\section*{Margin comments on the transadmittance of a saturated p-channel transistor}

\paragraph{The result.}
A long channel of length $L$ and width $W$ carries holes of constant mobility $\mu$ under an oxide of capacitance $C$ per area. Let $U=V_{SG}-|V_T|$ be the static overdrive, and let
\begin{equation}
\omega_0=\frac{\mu U}{L^2},\qquad k=\sqrt{\frac{j\omega}{\omega_0}},\qquad g_m=\frac{\mu C W U}{L}.
\label{defs}
\end{equation}
In saturation the gate-to-drain transadmittance is
\begin{equation}
y_m=g_m\,\frac{(2k/3)^{2/3}}{\Gamma(5/3)\,I_{2/3}(4k/3)},
\label{result}
\end{equation}
where $I_\nu$ is the modified Bessel function of the first kind. The low-frequency delay is $4/(15\omega_0)$. Signals vary as $e^{+j\omega t}$ with $\omega>0$, and the root in $k$ has positive real part.

\paragraph{On the signs of a p-channel device.}
Put the source at $x=0$ and the drain end of the channel at $x=L$. Write the hole charge per area as $Cu(x,t)$ with $u\ge 0$, and count the channel current $J(x,t)$ positive from source to drain. If $\varphi$ is the channel potential and $v_G$ the gate potential, then $u=\varphi-v_G-|V_T|$. At a fixed instant $v_G$ and $V_T$ do not depend on $x$, so $\partial u/\partial x=\partial\varphi/\partial x$. The drift current and the conservation of holes are therefore
\begin{equation}
J=-\mu CW\,u\,\frac{\partial u}{\partial x},\qquad
CW\,\frac{\partial u}{\partial t}=-\frac{\partial J}{\partial x}.
\label{laws}
\end{equation}
The terminal current $i_d$ is counted into the drain, so its amplitude is minus that of $J(L,t)$. The source potential is fixed, so the amplitude of $u(0,t)$ is $v=-v_{gs}$. The two minus signs cancel:
\begin{equation}
y_m=\frac{i_d}{v_{gs}}=\frac{J_1(L)}{v}.
\label{ydef}
\end{equation}
The subscript 1 marks a small-signal amplitude. The drain potential is fixed too, and capacitive current through a gate-drain overlap is not part of $y_m$.

\paragraph{On ``saturated''.}
The premise is $u(L,t)=0$ at every instant. The region between this point and the drain contact is given zero length and passes the current without delay.

\paragraph{On the static profile.}
With no time dependence $J$ is uniform, and the first law in \eqref{laws} says that $u^2$ is linear in $x$. Let $s=1-x/L$, so that $s=0$ at the drain and $s=1$ at the source. Then
\begin{equation}
U_0=U\sqrt{s},\qquad J_0=\frac{\mu CW U^2}{2L},\qquad \frac{dJ_0}{dU}=\frac{\mu CWU}{L}=g_m .
\label{static}
\end{equation}

\subsection*{First derivation: a boundary-value problem}

\paragraph{On the choice of unknown.}
Insert $u=U_0+u_1e^{j\omega t}$ and keep first-order terms. The current contains $u\,\partial u/\partial x=\tfrac12\,\partial(u^2)/\partial x$, and the first-order part of $\tfrac12u^2$ is $U_0u_1$. This product suggests the unknown
\begin{equation}
y(s)=\sqrt{s}\,u_1(s),\qquad y(1)=v .
\end{equation}
Since $\partial/\partial x=-(1/L)\,d/ds$, the two laws become
\begin{equation}
J_1=g_m\,y',\qquad J_1'=j\omega\,CWL\,u_1 .
\label{pair}
\end{equation}
From \eqref{defs}, $CWL/g_m=L^2/(\mu U)=1/\omega_0$. Elimination of $J_1$ gives
\begin{equation}
y''=k^2 s^{-1/2}\,y .
\label{ode}
\end{equation}

\paragraph{On the condition at the drain.}
Because $U_0$ vanishes at $s=0$, any bounded $u_1$ gives $y(0)=0$. It is this condition that the equation needs. The stronger statement $u_1\to0$ then follows: a solution with $y(0)=0$ and finite slope $a=y'(0)$ behaves as $y\approx as$, so $u_1\approx a\sqrt{s}$.

\paragraph{On linearising where the static charge is zero.}
The dropped term $u_1^2$ must be small against $2U_0u_1$, so the ratio $u_1/U_0$ has to stay bounded. It equals $y/(Us)$, which tends to $a/U$ at the drain. The ratio is continuous on the whole channel and proportional to $v$, so a small enough $v$ makes it small everywhere at once. A solution with $y(0)=b\neq0$ would have $u_1/U_0\approx b/(Us)$, which is unbounded.

\paragraph{On the step to Bessel's equation.}
Set
\begin{equation}
z=\tfrac43\,k\,s^{3/4},\qquad y=\sqrt{s}\,F(z).
\end{equation}
Then $s\,dz/ds=\tfrac34z$. With dots for derivatives with respect to $z$, the first derivative is
\begin{equation}
y'=s^{-1/2}\left(\tfrac12F+\tfrac34z\dot F\right).
\end{equation}
Differentiate once more:
\begin{align}
y''&=s^{-3/2}\left[-\tfrac14F-\tfrac38z\dot F+\tfrac34z\left(\tfrac54\dot F+\tfrac34z\ddot F\right)\right]\nonumber\\
&=\tfrac{9}{16}\,s^{-3/2}\left[z^2\ddot F+z\dot F-\tfrac49F\right].
\end{align}
The right side of \eqref{ode} is $k^2F$, and $k^2=\tfrac{9}{16}z^2s^{-3/2}$. Hence
\begin{equation}
z^2\ddot F+z\dot F-\left(z^2+\tfrac49\right)F=0 ,
\end{equation}
which is the modified Bessel equation of order $\nu=2/3$. As $2/3$ is not an integer, $I_{2/3}$ and $I_{-2/3}$ are independent and span its solutions.

\paragraph{On discarding one solution.}
For small $z$, $I_\nu(z)\approx(z/2)^\nu/\Gamma(\nu+1)$. With $z/2=\tfrac23ks^{3/4}$ this gives, as $s\to0$,
\begin{align}
\sqrt{s}\,I_{-2/3}(z)&\to\frac{(2k/3)^{-2/3}}{\Gamma(1/3)},\\
\sqrt{s}\,I_{2/3}(z)&\approx\frac{(2k/3)^{2/3}}{\Gamma(5/3)}\,s .
\label{slope}
\end{align}
The first limit is not zero, so $y(0)=0$ removes $I_{-2/3}$. The source condition $y(1)=v$ fixes the remaining factor:
\begin{equation}
y(s)=v\,\sqrt{s}\;\frac{I_{2/3}\!\left(\tfrac43ks^{3/4}\right)}{I_{2/3}\!\left(\tfrac43k\right)} .
\label{profile}
\end{equation}
The drain current is $J_1(L)=g_m\,y'(0)$. Its slope is read from \eqref{slope}, and division by $v$ gives \eqref{result}.

\paragraph{On dividing by the Bessel function.}
Suppose $I_{2/3}(4k/3)$ were zero. Then $y=\sqrt{s}\,I_{2/3}(z)$ would solve \eqref{ode}, vanish at both ends and not be identically zero. Multiply \eqref{ode} by $y^*$ and integrate by parts; the end terms vanish, and
\begin{equation}
-\int_0^1|y'|^2\,ds=\frac{j\omega}{\omega_0}\int_0^1 s^{-1/2}|y|^2\,ds .
\end{equation}
The left side is real and the right side is imaginary, so both are zero and $y=0$. This contradiction shows that the denominator has no zero for $\omega>0$.

\subsection*{Second derivation: from the drain current back to the gate voltage}

\paragraph{On reversing the question.}
Prescribe the drain current and ask which gate signal produces it. All conditions then sit at the drain, and the channel can be filled in by integration from there. Integrating both laws \eqref{laws} from the drain end, where $u=0$, gives
\begin{align}
J(s,t)&=J(0,t)+CWL\,\frac{\partial}{\partial t}\int_0^s u\,ds',\\
u^2(s,t)&=\frac{2L}{\mu CW}\int_0^s J\,ds' ,
\end{align}
with position now labelled by $s$. The first line says that current entering a segment either leaves at the drain or is stored. Let $i(t)$ be the small change of the drain current, and let $D=\omega_0^{-1}\,d/dt$. To first order, with $u_1$ and $J_1$ now functions of time,
\begin{equation}
J_1=i+g_m D\int_0^s u_1\,ds',\qquad
\sqrt{s}\,u_1=\frac1{g_m}\int_0^s J_1\,ds' .
\label{integral}
\end{equation}

\paragraph{On the iteration.}
Start with the uniform current $J_1=i$. The second relation gives $\sqrt{s}\,u_1=s\,i/g_m$. The charge $u_1=\sqrt{s}\,i/g_m$ adds the current $\tfrac23s^{3/2}Di$, which in turn adds $\tfrac{4}{15}s^{5/2}Di/g_m$ to $\sqrt{s}\,u_1$. Every further pass has the same form. If one term of $\sqrt{s}\,u_1$ is $c_n s^{1+3n/2}D^n i/g_m$, division by $\sqrt{s}$ and two integrations produce the next, with
\begin{equation}
c_{n+1}=\frac{c_n}{\frac{3(n+1)}2\left(1+\frac{3(n+1)}2\right)}
=\frac{4\,c_n}{3(n+1)(3n+5)},\qquad c_0=1 .
\label{rec}
\end{equation}
Write each factor as $\tfrac49/[m(m+\tfrac23)]$ with $m=n+1$, and multiply:
\begin{equation}
c_n=\left(\frac49\right)^{n}\frac{\Gamma(5/3)}{n!\,\Gamma(n+5/3)} .
\label{cn}
\end{equation}
At the source $s=1$ and $\sqrt{s}\,u_1$ is the required gate signal:
\begin{equation}
v(t)=\frac1{g_m}\sum_{n=0}^{\infty}c_n\,D^n i(t)
=\frac1{g_m}\left(i+\frac{4}{15\,\omega_0}\frac{di}{dt}+\frac{1}{45\,\omega_0^2}\frac{d^2i}{dt^2}+\cdots\right).
\label{time}
\end{equation}

\paragraph{On the sum.}
For $i\propto e^{j\omega t}$ the operator $D$ becomes the factor $k^2$. The ratio of successive terms, $4k^2/[3(n+1)(3n+5)]$, tends to zero, so the series converges for every $\omega$. The defining series of the Bessel function is
\begin{equation}
I_\nu(z)=\sum_{n=0}^\infty\frac{(z/2)^{2n+\nu}}{n!\,\Gamma(n+\nu+1)} .
\end{equation}
With $\nu=2/3$ and $z=4k/3$, comparison with \eqref{cn} gives
\begin{equation}
\frac{g_m}{y_m}=\sum_{n=0}^{\infty}c_nk^{2n}
=\Gamma(5/3)\left(\frac{2k}{3}\right)^{-2/3}I_{2/3}\!\left(\frac{4k}{3}\right),
\label{sum}
\end{equation}
the reciprocal of \eqref{result}. The sum contains even powers of $k$ alone, so the sign chosen for the root in \eqref{defs} does not affect $y_m$, provided that the fractional power and the Bessel function are continued together.

\paragraph{On whether the iteration finds the solution.}
Two bounded solutions of \eqref{integral} with the same harmonic $i$ differ by a current $\Delta J$ that obeys \eqref{integral} with $i=0$. Let $|\Delta J|\le M$ on the channel. One pass through both relations improves the bound to $\tfrac23M|k|^2s^{3/2}$, and $n$ passes improve it to $M|k|^{2n}c_n(1+\tfrac32n)s^{3n/2}$. By \eqref{rec} this tends to zero as $n$ grows, so $\Delta J=0$.

\subsection*{Reading the result}

\paragraph{On the delay.}
Put $\xi=\omega/\omega_0$, so that $k^2=j\xi$. The first terms of \eqref{sum} are
\begin{equation}
\frac{g_m}{y_m}=1+\frac{4j\xi}{15}-\frac{\xi^2}{45}+O(\xi^3).
\end{equation}
The phase lag of $y_m$ is $4\xi/15+O(\xi^3)$. Both lag divided by $\omega$ and the derivative of lag with respect to $\omega$ tend to $4/(15\omega_0)$ as $\omega\to0$.

\paragraph{On why the delay is not stored charge over transconductance.}
To first order in $k^2$ the source current exceeds the drain current by $\tfrac23k^2i$, which equals $j\omega\cdot\tfrac23CWL\,v$. The capacitance $\tfrac23CWL$ divided by $g_m$ is $2/(3\omega_0)$. The gate signal, however, follows from the average of $J_1$ over the channel by \eqref{integral}. The excess $\tfrac23k^2s^{3/2}i$ is largest at the source and averages to $\tfrac4{15}k^2i$. The delay is therefore $2/5$ of that quotient.

\paragraph{On replacing the result by one pole.}
The form $g_m/(1+4j\xi/15)$ has the right delay but a different magnitude:
\begin{equation}
\left|\frac{g_m}{y_m}\right|^2=1+\frac{2\xi^2}{75}+O(\xi^4),\qquad
\left|1+\frac{4j\xi}{15}\right|^2=1+\frac{16\,\xi^2}{225}.
\end{equation}
The term $-\xi^2/45$ accounts for the difference. At lowest order one pole overstates the growth of this squared ratio by the factor $8/3$.

The two magnitude curves cross: one pole lies below the full result \eqref{result} at first, but above it at the high-frequency end, where the full result falls much more steeply. Plotted is $|y_m|/g_m$ against $\xi$ on logarithmic axes; no other parameter enters either curve.

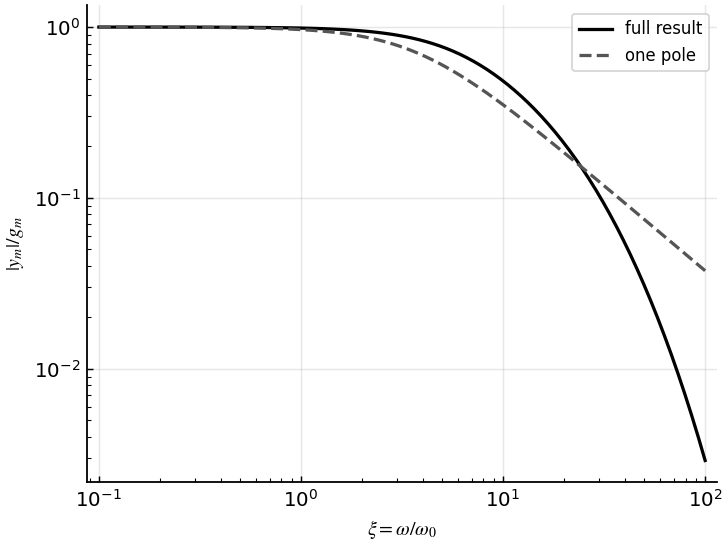

\paragraph{On a model device at 5 GHz.}
Take $L=0.5$ $\mu$m, an assumed hole mobility of 100 cm$^2$/(V\,s) and an assumed overdrive of 0.5 V. Then $\omega_0=20$ ns$^{-1}$ and $\xi=1.57$. The low-frequency delay is 13.3 ps. The values of $W$ and $C$ cancel in $y_m/g_m$:
\begin{center}
\begin{tabular}{lcc}
 & $|y_m|/g_m$ & phase lag (degrees)\\
\hline
Equation \eqref{result} & 0.968 & 23.7\\
One pole & 0.922 & 22.7
\end{tabular}
\end{center}
In this model the one-pole form gives too small a magnitude and too small a lag at the stated frequency.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes use drift current in a gradual channel, constant mobility, a threshold voltage uniform along the channel, zero hole charge at the drain end and first-order signals. Source and drain potentials are fixed. Both routes start from the same premises, so agreement between them checks the mathematics and not the device model.

\paragraph{The first route.}
It assumes a harmonic signal from the start and a profile $y$ that is twice differentiable for $0<s\le1$. It needs the complete solution of Bessel's equation, because the drain condition has to choose between two independent functions. In return it gives the charge profile \eqref{profile} in closed form.

\paragraph{The second route.}
It assumes a bounded current $J_1$ and works with integrals, so it needs neither a second derivative of $y$ nor a second Bessel function. Its time-domain form \eqref{time} requires a drain current with derivatives of every order and a convergent series; a harmonic current meets both demands. The Bessel function enters at the end, as the name of the sum. Inverting \eqref{sum} to obtain $y_m$ requires a nonzero sum, which the integral argument of the first route supplies.